# Margin comments on the polarisation spectroscopy signal

A circularly polarised pump crosses a gas of length $L$ against a weak, linearly polarised probe of the same angular frequency $\omega$. Behind the gas stands an analyser of extinction ratio $\xi$, turned by $\theta$ from the crossed position. These comments derive the probe intensity that it transmits,

$$\frac{I}{I_0}=\xi+\theta^2+\frac{\theta\,\Delta\alpha_0L}{2}\,\frac{x}{1+x^2}+\left(\frac{\Delta\alpha_0L}{4}\right)^2\frac{1}{1+x^2},\tag{1}$$

and the dependence of $\Delta\alpha_0$ on the rotational quantum number $J$. Here $x=(\omega_0-\omega)/\gamma$, with line centre $\omega_0$ and homogeneous half width $\gamma$. The two circular components of the probe have intensity absorption coefficients $\alpha_\pm$, and $\Delta\alpha_0$ is $\alpha_+-\alpha_-$ at $x=0$. The reference intensity is $I_0=I_{\rm in}e^{-\bar\alpha L}$, where $I_{\rm in}$ is the incident probe intensity and $\bar\alpha=(\alpha_++\alpha_-)/2$.

**1. What is assumed.**

- One electric dipole line joins a lower level $J$ to an upper level $J'=J-1$, $J$ or $J+1$ (a P, Q or R line). There is no nuclear spin and no static field.
- Without light the upper level is empty and the lower sublevels $M$ share a number density $\mathcal N$ equally. The velocity $v$ along the beams has the distribution $f(v)=e^{-v^2/u^2}/(\sqrt\pi\,u)$, with $u=\sqrt{2k_BT/m}$ for molecules of mass $m$ at temperature $T$.
- Populations and coherences within the lower level relax to equilibrium at the rate $\gamma_l$, those within the upper level at $\gamma_u$, and optical coherences at $\gamma$. Relaxation transfers no molecules between velocities, between sublevels, or from the upper level to the lower.
- The beams are plane waves of wave number $k=\omega/c$, and the pump intensity is uniform along the gas. The steady state is taken in the rotating-wave approximation, to first order in the probe amplitude and in the pump intensity.
- The Doppler limit holds: $ku$ is much larger than the three relaxation rates and than $|\omega-\omega_0|$. The gas is dilute, with susceptibility $|\chi|\ll1$.
- The incident probe is perfectly polarised and the windows are isotropic.

**2. Which way is plus.** The unit vectors $\mathbf e_1,\mathbf e_2,\mathbf e_3$ form a right-handed set, and fields are written $\mathrm{Re}(\mathbf E e^{-i\omega t})$. The probe travels along $+\mathbf e_3$ and enters polarised along $\mathbf e_1$. The circular vectors

$$\mathbf e_\pm=(\mathbf e_1\pm i\mathbf e_2)/\sqrt2$$

refer to the fixed axis $\mathbf e_3$, whatever the direction of travel. Absorption from $\mathbf e_q$, with $q=\pm1$, takes $M$ to $M+q$. The pump travels along $-\mathbf e_3$ with polarisation $\mathbf e_+$. With $\Delta=\omega-\omega_0=-\gamma x$ and $y=kv$, a molecule sees the probe detuned by $\Delta-y$ and the pump by $\Delta+y$.

**3. Why the circular components propagate independently.** A rotation about $\mathbf e_3$ multiplies the pump amplitude by a phase. This phase cancels in the product of the amplitude with its conjugate, so the susceptibility seen by the probe is invariant under such rotations. The vectors $\mathbf e_+$ and $\mathbf e_-$ acquire opposite phases, and an invariant tensor therefore cannot couple them. Each has its own susceptibility $\chi_q$ and wave number $k(1+\chi_q/2)$. Its amplitude is multiplied in the gas by

$$t_q=e^{ikL-\kappa_qL/2},\qquad \kappa_q=-ik\chi_q=\alpha_q-2ik(n_q-1),\tag{2}$$

where $n_q$ is the refractive index. The complex coefficient $\kappa_q$ thus carries both absorption and dispersion.

**4. Where the sublevels enter.** By the Wigner–Eckart theorem, the squared dipole matrix element for $M\to M+q$ is $d^2w_q(M)$, with

$$w_q(M)=3(2J+1)\begin{pmatrix}J'&1&J\\-M-q&q&M\end{pmatrix}^2 .$$

The orthogonality of the $3j$ symbols makes the average of $w_q$ over $M$ equal to 1. Hence $d^2$ is the mean squared matrix element and includes the rotational line strength. The closed forms of the symbols give the following weights, with $J\ge1$ for P and Q lines.

| Line | $w_\pm(M)$ |
|---|---|
| R | $\dfrac{3(J\pm M+1)(J\pm M+2)}{2(J+1)(2J+3)}$ |
| Q | $\dfrac{3(J\mp M)(J\pm M+1)}{2J(J+1)}$ |
| P | $\dfrac{3(J\mp M)(J\mp M-1)}{2J(2J-1)}$ |

In each case $w_-(M)=w_+(-M)$.

**5. What one velocity class does.** Let $N_M$ and $N'_{M'}$ be the lower and upper populations per unit volume and unit velocity. Consider one pair of sublevels, driven at detuning $D$ with Rabi frequency $\Omega_M$, the dipole element times the field amplitude divided by $\hbar$. Its coherence $\rho$ obeys the optical Bloch equation

$$\dot\rho=-(\gamma-iD)\rho+\tfrac i2\Omega_M\,(N_M-N'_{M+q}).$$

Setting $\dot\rho=0$ gives the coherence and the net rate of upward transfer:

$$\rho=\frac{i\Omega_M}{2}\,\frac{N_M-N'_{M+q}}{\gamma-iD},\qquad \mathrm{Im}(\Omega_M^*\rho)=\frac{|\Omega_M|^2}{2\gamma}\,\mathcal L(D)\,(N_M-N'_{M+q}),\tag{3}$$

where $\mathcal L(D)=\gamma^2/(\gamma^2+D^2)$.

The pair contributes $2\rho$ times the conjugate dipole element to the polarisation amplitude $\varepsilon_0\chi_qE_q$. For the probe, put $D=\Delta-y$, sum over $M$ and integrate over velocity with $k\,dv=dy$. The definition in (2) then gives

$$\kappa_q=\frac{d^2}{\varepsilon_0\hbar}\sum_M w_q(M)\int_{-\infty}^{\infty}\frac{N_M-N'_{M+q}}{\gamma-i(\Delta-y)}\,dy.\tag{4}$$

Without the pump, $N_M=N^{(0)}=\mathcal Nf(v)/(2J+1)$ and $N'_{M'}=0$. In the Doppler limit the real part of the integral is $\pi$ times the value of $N^{(0)}$ at $v=0$. The imaginary part vanishes in this limit, because its kernel is odd in $y-\Delta$. Both components then have the same real coefficient,

$$\alpha_0=\frac{\pi d^2\mathcal Nf(0)}{\varepsilon_0\hbar}.$$

**6. What the pump leaves behind, and why the half width is $\gamma$.** Let $\Omega=d|E_p|/\hbar$ for a pump of amplitude $E_p$, so that $|\Omega_M|^2=\Omega^2w_+(M)$. To first order in the pump intensity, the population difference in the rate (3) is $N^{(0)}$. Balancing this rate against relaxation in each level gives

$$N_M=N^{(0)}\left[1-S_l\,w_+(M)\,\mathcal L(\Delta+y)\right],\qquad N'_{M'}=N^{(0)}S_u\,w_+(M'-1)\,\mathcal L(\Delta+y).$$

The saturation parameters are

$$S_l=\frac{\Omega^2}{2\gamma\gamma_l},\qquad S_u=\frac{\Omega^2}{2\gamma\gamma_u},$$

and the premise of a weak pump means $S_l+S_u\ll1$.

Insert these populations in (4) and replace $f(v)$ by $f(0)$, as the Doppler limit allows. One integral remains. Its integrand has poles at $y=\Delta+i\gamma$ and $y=-\Delta\pm i\gamma$. Closing the contour below encloses the single pole $y=-\Delta-i\gamma$, so

$$\frac1\pi\int_{-\infty}^{\infty}\frac{\mathcal L(\Delta+y)}{\gamma-i(\Delta-y)}\,dy=\frac{\gamma}{2\gamma-2i\Delta}=\frac{1}{2(1+ix)}.\tag{5}$$

The widths of the pump and probe resonances add to $2\gamma$. Their centres in $y$ separate by $2\Delta$, so the half width in laser frequency is $\gamma$. The result is

$$\kappa_q=\alpha_0\left[1-\frac{S_lA^l_q+S_uA^u_q}{2(1+ix)}\right],\tag{6}$$

with the sublevel overlaps

$$A^l_q=\frac{1}{2J+1}\sum_M w_+(M)\,w_q(M),\qquad A^u_q=\frac{1}{2J+1}\sum_{M'}w_+(M'-1)\,w_q(M'-q).$$

**7. Why populations suffice.** At this order three fields act on the density matrix: the probe, the pump and the conjugate pump. Comment 6 covers the sequences in which the probe acts last. With two levels and the rotating-wave approximation, the other sequences begin with the probe and the conjugate pump, in either order.

These two fields drive populations and Zeeman coherences within a level. In the frame of the molecule the drive varies as $e^{2iyt}$, so the response has the denominator $\gamma_j+2iy$, with $j=l$ or $u$. The pump then converts this response into an optical coherence at the probe frequency. Multiplying the three successive responses gives terms proportional to

$$\left[\frac{1}{\gamma-i(\Delta-y)}+\frac{1}{\gamma+i(\Delta+y)}\right]\frac{1}{\gamma_j+2iy}\;\frac{1}{\gamma-i(\Delta-y)}.$$

The poles, $y=\pm\Delta+i\gamma$ and $y=i\gamma_j/2$, all lie in the upper half plane, and the product falls as $y^{-3}$. With $f(v)$ replaced by $f(0)$, closing the contour below gives zero. Equation (6) is therefore complete under the premises.

**8. Where the birefringence comes from.** Define $C_j=A^j_+-A^j_-$ and subtract the two cases of (6):

$$\kappa_+-\kappa_-=\frac{\Delta\alpha_0}{1+ix},\qquad \Delta\alpha_0=-\frac{\alpha_0}{2}\,(S_lC_l+S_uC_u).\tag{7}$$

By (2), the real and imaginary parts are

$$\alpha_+-\alpha_-=\frac{\Delta\alpha_0}{1+x^2},\qquad n_+-n_-=\frac{\Delta\alpha_0}{2k}\,\frac{x}{1+x^2}.$$

The single amplitude $\Delta\alpha_0$ fixes both the dichroism and the birefringence.

**9. Where the factor 4 comes from.** The probe enters as $E_0\mathbf e_1=E_0(\mathbf e_++\mathbf e_-)/\sqrt2$. Write $t_\pm=\bar t\,e^{\pm i\delta}$, where $\bar t$ is (2) evaluated with the mean of $\kappa_+$ and $\kappa_-$, so that $|\bar t|^2=e^{-\bar\alpha L}$. Then

$$\delta=\frac{iL}{4}(\kappa_+-\kappa_-)=\varphi+i\eta,\qquad \varphi=\frac{ax}{1+x^2},\qquad \eta=\frac{a}{1+x^2},\qquad a=\frac{\Delta\alpha_0L}{4}.\tag{8}$$

One factor of 2 converts an intensity coefficient into an amplitude coefficient. The other arises because each component departs from the mean by half the difference. Recombining the components gives

$$\mathbf E_{\rm out}=\frac{E_0\bar t}{\sqrt2}\left(e^{i\delta}\mathbf e_++e^{-i\delta}\mathbf e_-\right)=E_0\bar t\,(\mathbf e_1\cos\delta-\mathbf e_2\sin\delta).$$

**10. What the analyser passes.** The sign of $\theta$ is fixed by taking the pass axis along $\mathbf e_2\cos\theta-\mathbf e_1\sin\theta$. The blocked axis is then $\mathbf e_1\cos\theta+\mathbf e_2\sin\theta$. The projections of $\mathbf E_{\rm out}$ on these axes are $-E_0\bar t\sin(\theta+\delta)$ and $E_0\bar t\cos(\theta+\delta)$.

The analyser is taken to transmit all the intensity of the first projection and the fraction $\xi$ of the second. Orthogonal polarisations add in intensity, so

$$\frac{I}{I_0}=\sin^2(\theta+\varphi)+\sinh^2\eta+\xi\left[\cos^2(\theta+\varphi)+\sinh^2\eta\right].$$

Now add the premise that $|\theta|$, $|a|$ and $\sqrt\xi$ are all much smaller than 1, and keep terms of second order in them:

$$\frac{I}{I_0}=\xi+\theta^2+2\theta\varphi+\varphi^2+\eta^2.$$

From (8),

$$2\theta\varphi=\frac{\theta\,\Delta\alpha_0L}{2}\,\frac{x}{1+x^2},\qquad \varphi^2+\eta^2=\frac{a^2(x^2+1)}{(1+x^2)^2}=\frac{a^2}{1+x^2}.$$

This proves (1). Its last term is a simple Lorentzian because the squares of the birefringent and dichroic parts together cancel one power of $1+x^2$. The dispersive term is linear in the pump intensity and odd in $\theta$, whereas the Lorentzian is quadratic in the pump intensity and independent of $\theta$.

**11. How the sums over $M$ are done.** Each weight in comment 4 is quadratic in $M$, and changing the sign of $q$ reflects it. The differences are therefore linear:

$$w_+(M)-w_-(M)=bM,\qquad w_+(M'-1)-w_-(M'+1)=b'M'.$$

In $C_l$ the even part of $w_+(M)$ drops out of the symmetric sum, leaving the odd part $bM/2$. In $C_u$ the odd part $b'M'/2$ remains in the same way. Since $\sum_M M^2=J(J+1)(2J+1)/3$,

$$C_l=\frac{b^2J(J+1)}{6},\qquad C_u=\frac{b'^2J'(J'+1)(2J'+1)}{6(2J+1)}.$$

Reading $b$ and $b'$ from the weights gives the $J$ factors.

| Line | $b$ | $b'$ | $C_l$ | $C_u$ |
|---|---|---|---|---|
| R | $\dfrac{3}{J+1}$ | $\dfrac{3(2J+1)}{(J+1)(2J+3)}$ | $\dfrac{3J}{2(J+1)}$ | $\dfrac{3(J+2)(2J+1)}{2(J+1)(2J+3)}$ |
| Q | $-\dfrac{3}{J(J+1)}$ | $\dfrac{3}{J(J+1)}$ | $\dfrac{3}{2J(J+1)}$ | $\dfrac{3}{2J(J+1)}$ |
| P | $-\dfrac3J$ | $-\dfrac{3(2J+1)}{J(2J-1)}$ | $\dfrac{3(J+1)}{2J}$ | $\dfrac{3(J-1)(2J+1)}{2J(2J-1)}$ |

No factor is negative, so an $\mathbf e_+$ pump makes $\Delta\alpha_0$ negative. For P and R lines both factors tend to $3/2$ at large $J$. Equation (7) becomes

$$\Delta\alpha_0\to-\tfrac34\,\alpha_0(S_l+S_u)\quad\text{(P, R)},\qquad \Delta\alpha_0=-\frac{3\,\alpha_0(S_l+S_u)}{4J(J+1)}\quad\text{(Q)}.$$

At large $J$ and equal $\alpha_0$, $S_l$ and $S_u$, the dispersive term of a Q line is thus weaker than that of a P or R line by the factor $J(J+1)$. The Lorentzian term is weaker by the square of this factor.

**12. What a Q line still does.** At large $J$, with $\mu=M/J$, the weights $w_\pm$ tend to $\frac34(1\pm\mu)^2$ for R, $\frac34(1\mp\mu)^2$ for P and $\frac32(1-\mu^2)$ for Q. The Q weight is even in $\mu$, so in this limit the pump bleaches both circular components equally. The bleaching appears in the mean absorption, which by (6) is

$$\bar\alpha=\alpha_0\left[1-\frac{S_lB_l+S_uB_u}{2(1+x^2)}\right],\qquad B_j=\tfrac12\,(A^j_++A^j_-).\tag{9}$$

Both $B_j$ tend to the square of the even part of the weight, averaged over $-1\le\mu\le1$. This average is $\frac9{16}\langle(1+\mu^2)^2\rangle=\frac{21}{20}$ for P and R lines and $\frac94\langle(1-\mu^2)^2\rangle=\frac65$ for Q lines. Hence $I_0$ has a resonance of its own, which stays finite on all three branches. For a Q line at $J\to\infty$, the intensity tends to $(\xi+\theta^2)I_0$ and retains this resonance.

**13. Where the curve peaks and crosses its background.** Subtracting the background $\xi+\theta^2$ from (1) leaves

$$F(x)=\frac{2\theta ax+a^2}{1+x^2}.$$

For $\theta\ne0$ this vanishes at $x_0=-a/(2\theta)$, so the Lorentzian term displaces the crossing from the line centre. A value $F$ is reached where $Fx^2-2\theta ax+F-a^2=0$. At an extremum the two roots coincide, which requires $F(F-a^2)=\theta^2a^2$. The extrema and their positions are therefore

$$F_\pm=\frac{a^2}{2}\pm|a|\sqrt{\theta^2+\frac{a^2}{4}},\qquad x_\pm=\frac{\theta a}{F_\pm}.\tag{10}$$

For $|\theta|\gg|a|$ they tend to $\pm|\theta a|$, one half width to either side of the centre.

**14. Numbers for a model of an I₂ B–X line at high $J$.** The model band is assumed to join two states with zero projection of electronic angular momentum on the bond. Its rotational line strengths then contain the $3j$ symbol of $J'$, 1 and $J$ with three zero projections. That symbol vanishes when $J'+1+J$ is odd, so the band has P and R lines and no Q line.

Take the R line with $J$ = 80, a mass of 254 amu, $T$ = 300 K and $L$ = 0.2 m. The following parameters are assumed, and all results belong to this model without nuclear spin.

| Assumed parameter | Value |
|---|---|
| Wavelength | 530 nm |
| $\alpha_0$ | 2 m⁻¹ |
| $\gamma/2\pi$ | 1 MHz |
| $\gamma_l/2\pi$ | 0.5 MHz |
| $\gamma_u/2\pi$ | 1 MHz |
| $\Omega/2\pi$ | 0.1 MHz |
| $\xi$ | 10⁻⁶ |

These give $u$ = 140 m/s and $ku/\gamma$ = 264, with $S_l$ = 0.010 and $S_u$ = 0.0050, in keeping with the Doppler limit and the weak pump. The $J$ factors are $C_l$ = 1.481 and $C_u$ = 1.500. Equations (7) and (8) yield $\Delta\alpha_0$ = −0.0223 m⁻¹ and $a$ = −0.00112. By (9), the pump raises $I_0$ at the line centre by 0.31 per cent.

For comparison, a Q line of another model band with the same $J$, $\alpha_0$, $S_l$ and $S_u$ would have $C_l=C_u$ = 2.31 × 10⁻⁴. Its dispersive term would be smaller by a factor of 6430 and its Lorentzian term by a factor of 4.13 × 10⁷.

With the analyser crossed, the R line appears in $I/I_0$ as a Lorentzian of height 1.24 × 10⁻⁶ and full width 2.0 MHz on the background $\xi$. Uncrossing to $\theta$ = 0.005 rad raises the background to 2.60 × 10⁻⁵. In terms of the laser detuning $(\omega-\omega_0)/2\pi$, equation (10) then places a maximum $F_+$ = 6.24 × 10⁻⁶ at 0.895 MHz and a minimum $F_-$ = −4.99 × 10⁻⁶ at −1.12 MHz. Between them the curve crosses its background at a detuning of −112 kHz.

The Lorentzian of the crossed analyser turns into a larger, nearly antisymmetric dispersive curve as $\theta$ grows, and the zero crossing moves towards the line centre, where every curve keeps the value $a^2$. The figure shows $F=I/I_0-\xi-\theta^2$ against the laser detuning for four analyser angles, with $a$ = −0.00112 and $\gamma/2\pi$ = 1 MHz held fixed. The horizontal lines mark the extrema (10) for $\theta$ = 0.005 rad.

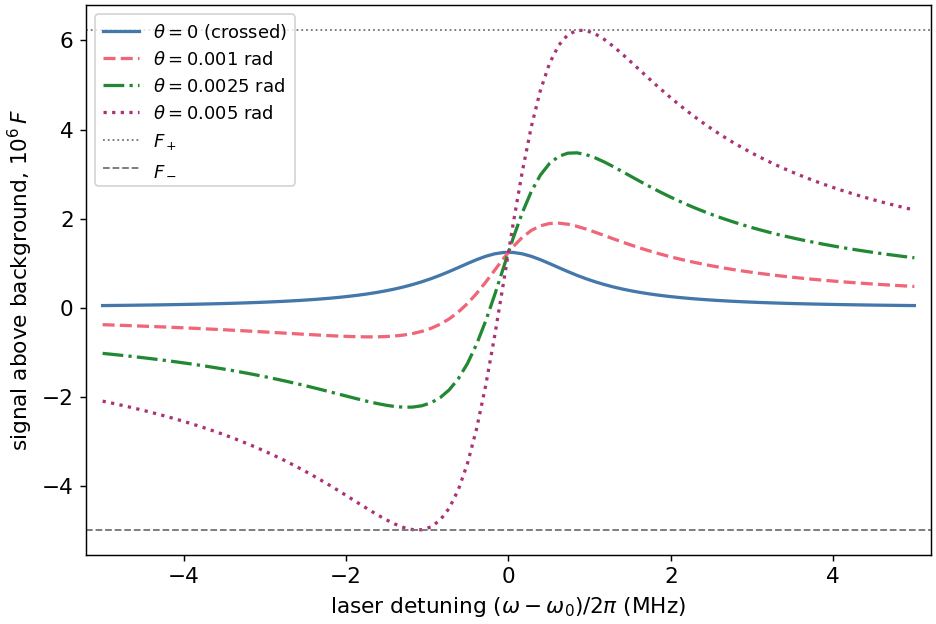

